\section*{Capacitance with a depleted polysilicon gate}

\textbf{Student:} I would give a polysilicon gate on HfO$_2$ the capacitance of its dielectric and stop there. The gate conducts, so its charge sits at the surface.

\textbf{Lecturer:} The gate is $n$-type with active doping $N_p$. When it is biased positive, its charge is that of donors whose electrons have withdrawn. Donors have a finite density, so a charge needs a layer of finite width, and a voltage drops across that layer.

These are the conventions. The charge $Q\ge 0$ on the gate and all capacitances are per unit area, and $q>0$ is the elementary charge. The voltage $V$ is the drop from the neutral part of the gate to the channel surface, so it covers the depleted gate layer and the dielectric. The dielectric and its interface with the gate hold no charge. A dipole that does not change with bias is counted in the flat-band voltage, not in $V$.

\subsection*{Problem 1: the dielectric}

Layers of thickness $t_j$ and permittivity $\varepsilon_j$, HfO$_2$ among them, separate gate and channel. Find the voltage $V_{ox}$ across them, and express the capacitance $C_{ox}$ through the equivalent oxide thickness (EOT).

\textbf{Solution.}

\textbf{Lecturer:} By Gauss's law the displacement in every layer equals $Q$, because no charge lies between the layers. The field in layer $j$ is $Q/\varepsilon_j$, so
\begin{equation}
V_{ox}=Q\sum_j\frac{t_j}{\varepsilon_j}=\frac{Q}{C_{ox}} .
\label{eq:vox}
\end{equation}

\textbf{Student:} Then I need the thickness and permittivity of the HfO$_2$, and of any layer beneath it.

\textbf{Lecturer:} You need the sum, and the EOT contains it. The EOT is the thickness $t_{EOT}$ of a single layer of reference permittivity $\varepsilon_{ref}$ that has the same sum:
\begin{equation}
\frac{t_{EOT}}{\varepsilon_{ref}}=\sum_j\frac{t_j}{\varepsilon_j},
\qquad
C_{ox}=\frac{\varepsilon_{ref}}{t_{EOT}} .
\label{eq:eot}
\end{equation}
Here the EOT describes the dielectric layers alone. Gate depletion is added separately.

\subsection*{Problem 2: the gate}

The gate has permittivity $\varepsilon_{Si}$. Its depletion is abrupt: the charge density is $qN_p$ over a width $W_p$ next to the dielectric and zero beyond. Find the voltage $\psi_p$ across this layer as a function of $Q$.

\textbf{Solution.}

\textbf{Student:} The charge is $Q=qN_pW_p$. The field at the dielectric is $Q/\varepsilon_{Si}$, and I multiply by $W_p$.

\textbf{Lecturer:} That product takes the largest field for the whole layer. Let $x$ run from the depletion edge towards the dielectric. The field vanishes at $x=0$ and grows with the charge passed, $E(x)=qN_px/\varepsilon_{Si}$. Therefore
\begin{equation}
\psi_p=\int_0^{W_p}\frac{qN_px}{\varepsilon_{Si}}\,dx
=\frac{qN_pW_p^2}{2\varepsilon_{Si}}
=\frac{Q^2}{2q\varepsilon_{Si}N_p} .
\label{eq:psi}
\end{equation}
Your product is twice this value.

\subsection*{Problem 3: the charge at a given voltage}

Find $Q$ as a function of the combined voltage $V=V_{ox}+\psi_p\ge 0$.

\textbf{Solution.}

\textbf{Lecturer:} Add (\ref{eq:vox}) and (\ref{eq:psi}), with the abbreviation $a=q\varepsilon_{Si}N_p$:
\begin{equation}
\frac{Q^2}{2a}+\frac{Q}{C_{ox}}-V=0 .
\label{eq:quad}
\end{equation}

\textbf{Student:} A quadratic has two roots. Which one does the gate choose?

\textbf{Lecturer:} For $V>0$ the product of the roots is $-2aV$, so one of them is negative. A negative $Q$ would require a negative $W_p$. The other root is
\begin{equation}
Q=\frac{a}{C_{ox}}\,(s-1),
\qquad
s=\sqrt{1+\frac{2C_{ox}^2V}{q\varepsilon_{Si}N_p}} .
\label{eq:q}
\end{equation}

\textbf{Student:} For very heavy doping $a$ grows without limit, and so does your charge.

\textbf{Lecturer:} The bracket shrinks at the same time. Multiply and divide by $s+1$, and use $s^2-1=2C_{ox}^2V/a$:
\begin{equation}
Q=\frac{2C_{ox}V}{1+s} .
\label{eq:q2}
\end{equation}
As $N_p\to\infty$ at fixed $V$, $s\to1$ and $Q\to C_{ox}V$. That is your gate with all its charge at the surface.

\subsection*{Problem 4: the capacitance}

The gate voltage is $V_G=V_{FB}+\psi_s+V$, with a constant flat-band voltage $V_{FB}$ and the channel surface potential $\psi_s$. Find the differential capacitance $C$ at fixed $\psi_s$.

\textbf{Solution.}

\textbf{Student:} Equation (\ref{eq:q2}) already gives it. Divide by $V$ and the capacitance is $2C_{ox}/(1+s)$.

\textbf{Lecturer:} That is the ratio of total charge to total voltage. The differential capacitance is the added charge per added gate voltage. At fixed $\psi_s$ we have $dV_G=dV$. Differentiate (\ref{eq:q}), where $ds/dV=C_{ox}^2/(as)$:
\begin{equation}
C=\frac{dQ}{dV}=\frac{a}{C_{ox}}\,\frac{C_{ox}^2}{a s}
=\frac{C_{ox}}{\sqrt{1+\dfrac{2C_{ox}^2V}{q\varepsilon_{Si}N_p}}} .
\label{eq:c}
\end{equation}
For $V>0$ we have $s>1$, hence $2/(1+s)>1/s$, and your ratio exceeds $C$.

\textbf{Student:} I also object to the fixed $\psi_s$. The channel has to take up the opposite charge, and its potential should move.

\textbf{Lecturer:} If it moves, divide $dV_G=d\psi_s+dV$ by $dQ$:
\begin{equation}
\frac{dV_G}{dQ}=\frac{d\psi_s}{dQ}+\frac{1}{C} .
\label{eq:channel}
\end{equation}
The premise of fixed $\psi_s$ sets the first term on the right to zero. Equation (\ref{eq:c}) is the contribution of gate and dielectric, and a channel with nonzero $d\psi_s/dQ$ adds its term in series.

\subsection*{Problem 5: a check by series capacitors}

Recover (\ref{eq:c}) by treating the depleted layer as a capacitor in series with the dielectric. Then find the limit of $C$ when the dielectric is thinned at fixed $V$.

\textbf{Solution.}

\textbf{Student:} The layer holds $Q$ at the voltage $\psi_p$. From (\ref{eq:psi}), $Q/\psi_p=2\varepsilon_{Si}/W_p$, so I put that in series with $C_{ox}$.

\textbf{Lecturer:} You have again used a ratio of totals. Differentiate (\ref{eq:psi}) instead:
\begin{equation}
\frac{d\psi_p}{dQ}=\frac{Q}{q\varepsilon_{Si}N_p}=\frac{W_p}{\varepsilon_{Si}} .
\label{eq:dpsi}
\end{equation}
The capacitance of the layer is $\varepsilon_{Si}/W_p$, half your value. The added charge appears at the depletion edge, a full distance $W_p$ from the dielectric. Now insert $Q$ from (\ref{eq:q}):
\begin{equation}
\frac1C=\frac1{C_{ox}}+\frac{W_p}{\varepsilon_{Si}}
=\frac1{C_{ox}}+\frac{s-1}{C_{ox}}=\frac{s}{C_{ox}} ,
\label{eq:series}
\end{equation}
which is (\ref{eq:c}) again.

\textbf{Student:} So if the gate costs me capacitance, I thin the dielectric until I have it back.

\textbf{Lecturer:} Square (\ref{eq:series}) and see what thinning can reach:
\begin{equation}
\frac{1}{C^2}=\frac{1}{C_{ox}^2}+\frac{2V}{q\varepsilon_{Si}N_p} .
\label{eq:square}
\end{equation}
Thinning reduces the first term and leaves the second. At fixed $V>0$ the capacitance rises towards the bound
\begin{equation}
C_{\infty}=\sqrt{\frac{q\varepsilon_{Si}N_p}{2V}} ,
\label{eq:limit}
\end{equation}
which the doping and the voltage set between them.

\subsection*{Problem 6: polysilicon on HfO$_2$}

An HfO$_2$ stack has an EOT of 1.2 nm, and the combined voltage is $V$ = 1 V. For the model take an assumed reference relative permittivity of 3.9, an assumed relative permittivity of the gate of 12, an assumed active doping of 10²⁰ cm$^{-3}$ and an assumed gate thickness of 100 nm. Find (a) the capacitance, (b) the division of the voltage and the depletion width, (c) the gain from halving the EOT at the same $V$, and (d) the doping that gives $C$ = 0.9 $C_{ox}$ at the original EOT.

\textbf{Solution.}

\textbf{Lecturer:} (a) Equation (\ref{eq:eot}) gives $C_{ox}$ = 2.88 $\mu$F/cm$^2$. The term added to 1 under the root in (\ref{eq:c}) is 0.973, so $s$ = 1.40 and
\begin{center}
$C=C_{ox}/s$ = 2.05 $\mu$F/cm$^2$.
\end{center}
The gate removes 28.8 percent of the dielectric's capacitance.

\textbf{Student:} That much? Then most of the voltage must be lost in the gate.

\textbf{Lecturer:} (b) Compute it. Equation (\ref{eq:q}) and $W_p=Q/(qN_p)$ give these values:
\begin{center}
\begin{tabular}{ll}
depletion width $W_p$ & 1.49 nm\\
voltage across the gate layer $\psi_p$ & 0.168 V\\
voltage across the dielectric $V_{ox}$ & 0.832 V
\end{tabular}
\end{center}
The dielectric takes the larger share. The voltage share follows the total charge, while the capacitance follows the added charge at the depletion edge. The width is smaller than the gate thickness, so a neutral part of the gate remains, as the derivation requires.

\textbf{Student:} Can I state the loss as a thickness?

\textbf{Lecturer:} Multiply (\ref{eq:series}) by $\varepsilon_{ref}$. The depleted layer adds $\varepsilon_{ref}W_p/\varepsilon_{Si}$ = 0.486 nm to the EOT, and the sum is 1.69 nm.

\textbf{Student:} (c) Halving the EOT doubles $C_{ox}$. I still expect a good part of that factor of 2.

\textbf{Lecturer:} With $2C_{ox}$ in place of $C_{ox}$, (\ref{eq:square}) gives 2.60 $\mu$F/cm$^2$, a gain by a factor of 1.27. The bound (\ref{eq:limit}) for this doping and voltage is 2.92 $\mu$F/cm$^2$.

Thinning the dielectric at fixed $V$, the step that led from (\ref{eq:square}) to (\ref{eq:limit}), is plotted here as $C$ and $C_{ox}$ against the EOT, with $V$ = 1 V, $N_p$ = 10²⁰ cm$^{-3}$ and relative permittivities of 3.9 for the reference and 12 for the gate. The two curves lie close together for a thick dielectric. As the EOT shrinks, $C_{ox}$ climbs past the bound, while $C$ flattens beneath it.

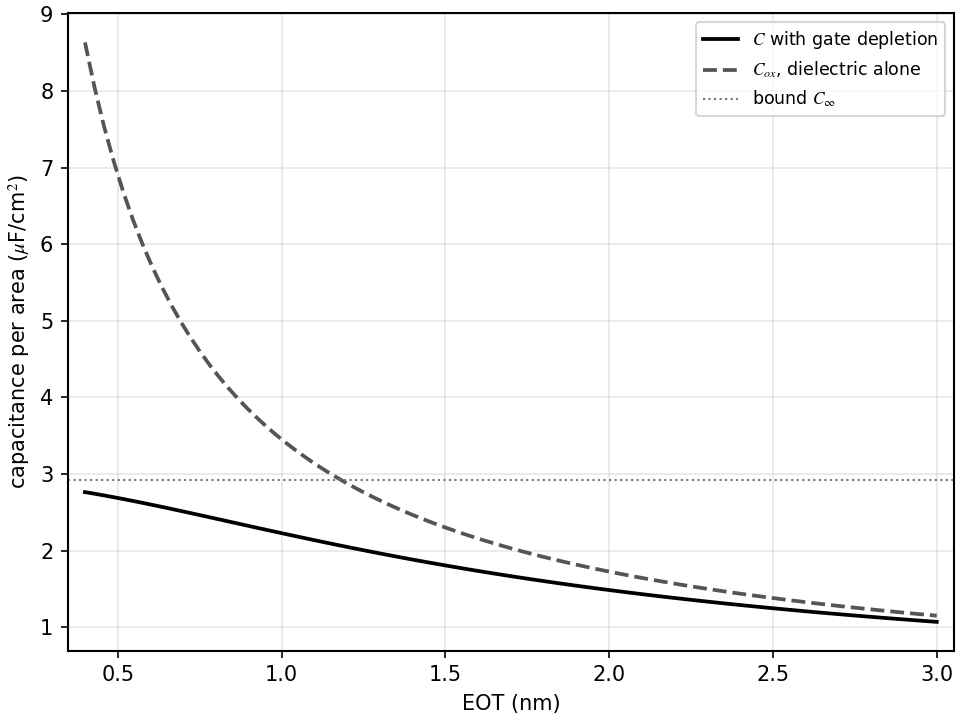

\textbf{Student:} (d) Then I dope more heavily. I set $C=rC_{ox}$ with $r$ = 0.9, so $s=1/r$, and solve for the doping:
\begin{equation}
N_p=\frac{2C_{ox}^2V}{q\varepsilon_{Si}\,(r^{-2}-1)} .
\label{eq:need}
\end{equation}
This gives 4.15 × 10²⁰ cm$^{-3}$.

\textbf{Lecturer:} That is 4.15 times the doping we began with, and it refers to active donors, since $N_p$ entered as the charge density of the depleted layer divided by $q$. The numbers belong to the model with its assumed permittivities and doping. Equation (\ref{eq:c}) holds for any values of these parameters under the premises used: uniform active doping, abrupt depletion within the gate thickness, a charge-free dielectric and a fixed channel surface potential.